**One spin wave at a time: magnon energies and stiffness of a Heisenberg ferromagnet**

**Conventions**

N spins of equal length S sit on a Bravais lattice with periodic boundaries. Spin operators are dimensionless, so ħ is taken out of them. The Hamiltonian contains exchange and a magnetic field:

H = −Σ_bonds Jᵢⱼ Sᵢ·Sⱼ − gμ_B B Σᵢ Sᵢᶻ

Each bond, that is, each pair of coupled sites, is counted once. A positive J favours parallel spins. The z axis is chosen so that the field term has the sign shown, with g > 0 and B ≥ 0. The coupling depends on the separation R = rⱼ − rᵢ alone and is written J(R). A bond has no direction, so J(R) = J(−R). The coupling has finite range, and the crystal is large enough that all neighbours of a site are different sites.

The raising and lowering operators are S⁺ = Sˣ + iSʸ and S⁻ = Sˣ − iSʸ. On one site they obey [S⁺, S⁻] = 2Sᶻ and [Sᶻ, S⁻] = −S⁻. Operators on different sites commute. In these terms a bond reads

Sᵢ·Sⱼ = SᵢᶻSⱼᶻ + ½(Sᵢ⁺Sⱼ⁻ + Sᵢ⁻Sⱼ⁺).

The first term compares the z components. The second moves one unit of spin from one site to the other.

**Problem 1. The starting state**

Let |F⟩ be the state in which every spin has its largest z component, Sᵢᶻ = S. Show that |F⟩ is an eigenstate of H and find its energy E₀.

**Solution.** A spin at its largest z component cannot be raised, so Sᵢ⁺|F⟩ = 0 for every site. Each transfer term of a bond contains one raising operator. That operator commutes with the lowering operator on the other site, so it can act on |F⟩ first, and the term gives zero. What remains is SᵢᶻSⱼᶻ|F⟩ = S²|F⟩.

Every bond therefore returns |F⟩ times a number, and so does the field term. Summing J(R) over all neighbours of all sites counts each bond twice, which gives

E₀ = −½ N S² Σ_R J(R) − N gμ_B B S.

No sign of J was used, so |F⟩ is an eigenstate for couplings of either sign. Whether it is the state of lowest energy is a separate question, to which Problem 8 returns.

**Problem 2. One bond and one lowered spin**

Define |i⟩ = Sᵢ⁻|F⟩, the aligned state with one unit of spin removed at site i. Find the action of Sᵢ·Sⱼ on |i⟩.

**Solution.** Take the three terms in turn.

The z term: site i now has z component S − 1 and site j still has S. The result is S(S − 1)|i⟩.

The term ½Sᵢ⁺Sⱼ⁻: the commutator gives Sᵢ⁺Sᵢ⁻|F⟩ = 2Sᵢᶻ|F⟩ = 2S|F⟩, because Sᵢ⁺|F⟩ vanishes. Raising site i and lowering site j therefore yields ½ · 2S · Sⱼ⁻|F⟩ = S|j⟩.

The term ½Sᵢ⁻Sⱼ⁺: site j is still at its maximum, so this term is zero.

Together,

Sᵢ·Sⱼ|i⟩ = S(S − 1)|i⟩ + S|j⟩.

Subtracting the value S² that the bond has in the aligned state leaves

(Sᵢ·Sⱼ − S²)|i⟩ = −S(|i⟩ − |j⟩).

A bond that does not touch site i sees two aligned spins. It returns S²|i⟩ and contributes nothing to the difference.

**Problem 3. From a local defect to a travelling wave**

Use Problem 2 to find (H − E₀)|i⟩. Then show that the plane wave

|k⟩ = (2SN)^(−1/2) Σᵢ exp(ik·rᵢ)|i⟩

is an eigenstate of H, and find its excitation energy E(k).

**Solution.** Only the bonds that touch site i contribute to the exchange part. Each enters H with the factor −J(R), which turns the minus sign of Problem 2 into a plus. Lowering one spin by one unit raises the field energy by gμ_B B. Hence

(H − E₀)|i⟩ = gμ_B B|i⟩ + S Σ_R J(R)(|i⟩ − |i+R⟩),

where |i+R⟩ has the lowered spin at the site rᵢ + R.

This has the form of a tight-binding problem. The on-site energy is gμ_B B + S Σ_R J(R), and the hopping amplitude to a neighbour at R is −S J(R). H never leads out of the set of states |i⟩, so no term has been dropped.

Now form the plane wave. Renaming the summation site gives

Σᵢ exp(ik·rᵢ)|i+R⟩ = exp(−ik·R) Σᵢ exp(ik·rᵢ)|i⟩.

The hop thus multiplies the wave by a phase. Because J(R) = J(−R), the phases for R and −R combine into a cosine, and

E(k) = gμ_B B + S Σ_R J(R)[1 − cos(k·R)].

The wave is an eigenstate with total energy E₀ + E(k). This excitation is called a magnon.

If z nearest neighbours share one coupling J, define γ(k) = (1/z) Σ_R cos(k·R), summed over these neighbours. Then

E(k) = gμ_B B + JSz[1 − γ(k)].

Periodic boundaries allow N different wave vectors, and there are N states |i⟩. The plane waves therefore account for every state whose total z component is NS − 1.

At k = 0 the exchange part vanishes. The state is then proportional to Σᵢ Sᵢ⁻|F⟩, which is a uniform rotation of all spins to first order in the angle. Exchange depends on relative orientation, so such a rotation costs field energy alone.

**Problem 4. A check small enough for paper**

Three spins with S = 1 form a ring with equal coupling J on its three bonds and B = 0. Write the matrix of H − E₀ for one lowered spin and compare its eigenvalues with the formula.

**Solution.** Each site has two neighbours. By Problem 3 the diagonal entries are 2J and all other entries are −J:

 2J  −J  −J
 −J  2J  −J
 −J  −J  2J

The vector (1, 1, 1) has eigenvalue 2J − J − J = 0. For any vector whose components add to zero, the two neighbours of a site sum to minus that site's own component. The eigenvalue is then 2J + J = 3J, and it occurs twice.

In the formula, z = 2 and γ = cos θ, where θ is the phase step from site to site. Three steps must close the ring, so θ is 0, 2π/3 or −2π/3. The energies 2J(1 − cos θ) are 0, 3J and 3J, as the matrix gave.

**Problem 5. What the spins do in this state**

For the normalised state |k⟩, find the mean z component of one spin and the transverse correlation ⟨SᵢˣSⱼˣ + SᵢʸSⱼʸ⟩ between two different sites.

**Solution.** The states |i⟩ are mutually orthogonal, and each has squared norm 2S. The prefactor of |k⟩ therefore makes its norm one, and the lowered spin is found at any given site with probability 1/N. The mean z component is

⟨Sᵢᶻ⟩ = S − 1/N.

No site is singled out: the one missing unit is shared equally by all N spins.

For the transverse part, write SᵢˣSⱼˣ + SᵢʸSⱼʸ = ½(Sᵢ⁺Sⱼ⁻ + Sᵢ⁻Sⱼ⁺). The first product turns |i⟩ into 2S|j⟩, and the second turns |j⟩ into 2S|i⟩. All other states |l⟩ give zero. Including the amplitudes of |k⟩,

⟨SᵢˣSⱼˣ + SᵢʸSⱼʸ⟩ = (2S/N) cos[k·(rᵢ − rⱼ)].

The transverse components are correlated like a wave. Sites separated by a full wavelength along k have parallel transverse parts on average, and sites half a wavelength apart have opposite ones. A long wavelength means a small angle between neighbours and hence, as the next problem shows, a small exchange cost.

**Problem 6. The stiffness**

Take a cubic lattice in which all neighbours related by cubic symmetry have the same coupling. Show that for k → 0

E(k) → gμ_B B + Dk², with D = (S/6) Σ_R J(R) R².

**Solution.** For small k·R, 1 − cos(k·R) = ½(k·R)² plus terms of fourth order in k. To second order the exchange energy is therefore

½ S Σ_R J(R)(k·R)².

Expand the square in components of k and R. A quarter turn about z takes the pair (X, Y) of components of R to (Y, −X) and maps the neighbour set onto itself. The sum of J(R)XY thus equals its own negative and vanishes. The same holds for the other mixed products.

Quarter turns also exchange X², Y² and Z². Their weighted sums are equal, and each is one third of Σ_R J(R)R². It follows that

Σ_R J(R)(k·R)² = (k²/3) Σ_R J(R)R².

Multiplying by S/2 gives the stated D. The quadratic term has the same coefficient in every direction of k. The field adds a constant gap and does not enter D.

Each coupling is weighted by the square of its distance. A distant neighbour can therefore matter more for D than its J alone suggests.

**Problem 7. Three lattices, one answer**

Evaluate D for nearest-neighbour coupling J on the simple cubic, body-centred cubic and face-centred cubic lattices. The edge of the conventional cube is a.

**Solution.** With z neighbours at distance R, the general result becomes D = JSzR²/6.

• Simple cubic: z = 6 and R² = a², so zR² = 6a².
• Body-centred cubic: z = 8 and R² = 3a²/4, so zR² = 6a².
• Face-centred cubic: z = 12 and R² = a²/2, so zR² = 6a².

In all three cases

D = JSa².

The larger number of neighbours is compensated by their shorter distance. The length in this formula is the cube edge a, not the neighbour distance.

**Problem 8. Two competing couplings on the fcc lattice**

Let the 12 nearest neighbours at distance a/√2 have J₁ > 0 and the 6 second neighbours at distance a have J₂ < 0. Find the dispersion, the stiffness and the condition under which no magnon lowers the exchange energy.

**Solution.** Abbreviate c_x = cos(k_x a/2), and likewise c_y and c_z. The four nearest neighbours in the xy plane lie at (±a/2, ±a/2, 0), and their cosines add up to 4c_x c_y. The other two planes follow by exchange of labels. The second neighbours at (±a, 0, 0) give 2cos(k_x a) = 4c_x² − 2. Inserting both shells in the formula of Problem 3,

E(k) − gμ_B B = 4S[J₁(3 − c_x c_y − c_y c_z − c_z c_x) + J₂(3 − c_x² − c_y² − c_z²)].

The identity c_x² + c_y² + c_z² − c_x c_y − c_y c_z − c_z c_x = ½[(c_x − c_y)² + (c_y − c_z)² + (c_z − c_x)²] turns this into

E(k) − gμ_B B = 4S(J₁ + J₂)(3 − c_x² − c_y² − c_z²) + 2SJ₁[(c_x − c_y)² + (c_y − c_z)² + (c_z − c_x)²].

Neither bracket can be negative. If J₁ + J₂ > 0, no magnon lowers the exchange energy. A zero then requires all three cosines to be +1 or all three to be −1. Those wave vectors are reciprocal lattice vectors of the fcc lattice, so they all describe the uniform mode k = 0.

The stiffness follows from Problem 6:

D = (S/6)(12J₁a²/2 + 6J₂a²) = S(J₁ + J₂)a².

Half as many second neighbours sit at twice the squared distance, so J₂ has the same weight in D as J₁.

Three consequences follow.

First, along the cube diagonal [111] the three cosines are equal and the second bracket vanishes. With k = |k|,

E(k) − gμ_B B = (12D/a²) sin²[ka/(2√3)].

The whole branch is fixed by D and a. Data on this branch give J₁ + J₂ but cannot separate the two couplings.

Second, the zone-boundary points L = (π/a)(1, 1, 1) and X = (2π/a)(1, 0, 0) have

E(L) − gμ_B B = 12S(J₁ + J₂) and E(X) − gμ_B B = 16SJ₁.

The energy at X gives J₁, and the energy at L then gives J₂.

Third, if J₁ + J₂ < 0, the exchange energy at L is negative. At B = 0 a magnon there has less energy than |F⟩, so the aligned state is not the ground state.

**Problem 9. Numbers for EuS**

Model EuS by spins on the fcc lattice of Eu sites, with ferromagnetic J₁ and antiferromagnetic J₂. The cube edge is a = 5.97 Å (compiled room-temperature value, Sci. Rep.). The model parameters are assumed: S = 3.5, J₁ = 0.04 meV, J₂ = −0.02 meV and g = 2. Find the stiffness, the energies at L and X for B = 0, and the frequency of a magnon of wavelength 10 nm travelling along [111] in a field of 0.1 T.

**Solution.** The sum J₁ + J₂ is 0.0200 meV. It is positive, so by Problem 8 no magnon lowers the exchange energy. The stiffness is

D = S(J₁ + J₂)a² = 2.49 meV Å².

With J₂ set to zero it would be 4.99 meV Å². The antiferromagnetic coupling thus reduces the stiffness to a fraction 0.500 of that value.

At the zone boundary and B = 0,

E(L) = 12S(J₁ + J₂) = 0.840 meV,
E(X) = 16SJ₁ = 2.24 meV.

J₂ lowers the energy at L but drops out at X, because there cos(k·R) = 1 for every second neighbour.

For the travelling magnon, k = 2π/λ = 0.628 nm⁻¹. Its energy has two parts:

• field: gμ_B B = 0.0116 meV
• exchange: (12D/a²) sin²[ka/(2√3)] = 0.00981 meV

The frequency is the sum divided by Planck's constant:

f = E/h = 5.17 GHz.

The quadratic law Dk² gives 0.00985 meV for the exchange part, which agrees with the full dispersion to better than one percent. At L, where k = √3 π/a, the same law would give 3π²D/a² = 2.07 meV instead of 0.840 meV. For this model the stiffness alone therefore describes the exchange energy at the chosen wavelength, while at the zone boundary the full cosine sum is needed.

The two curves coincide at the wave number of the chosen magnon and separate towards L, where the full dispersion levels off while the quadratic law keeps rising. Plotted is the exchange part of the magnon energy along [111], without the field gap, for S = 3.5, J₁ = 0.04 meV, J₂ = −0.02 meV and a = 5.97 Å.

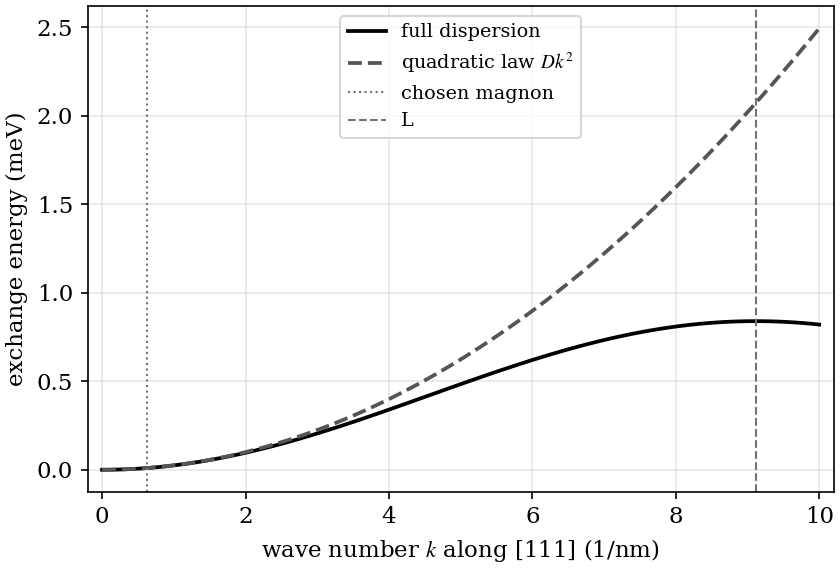

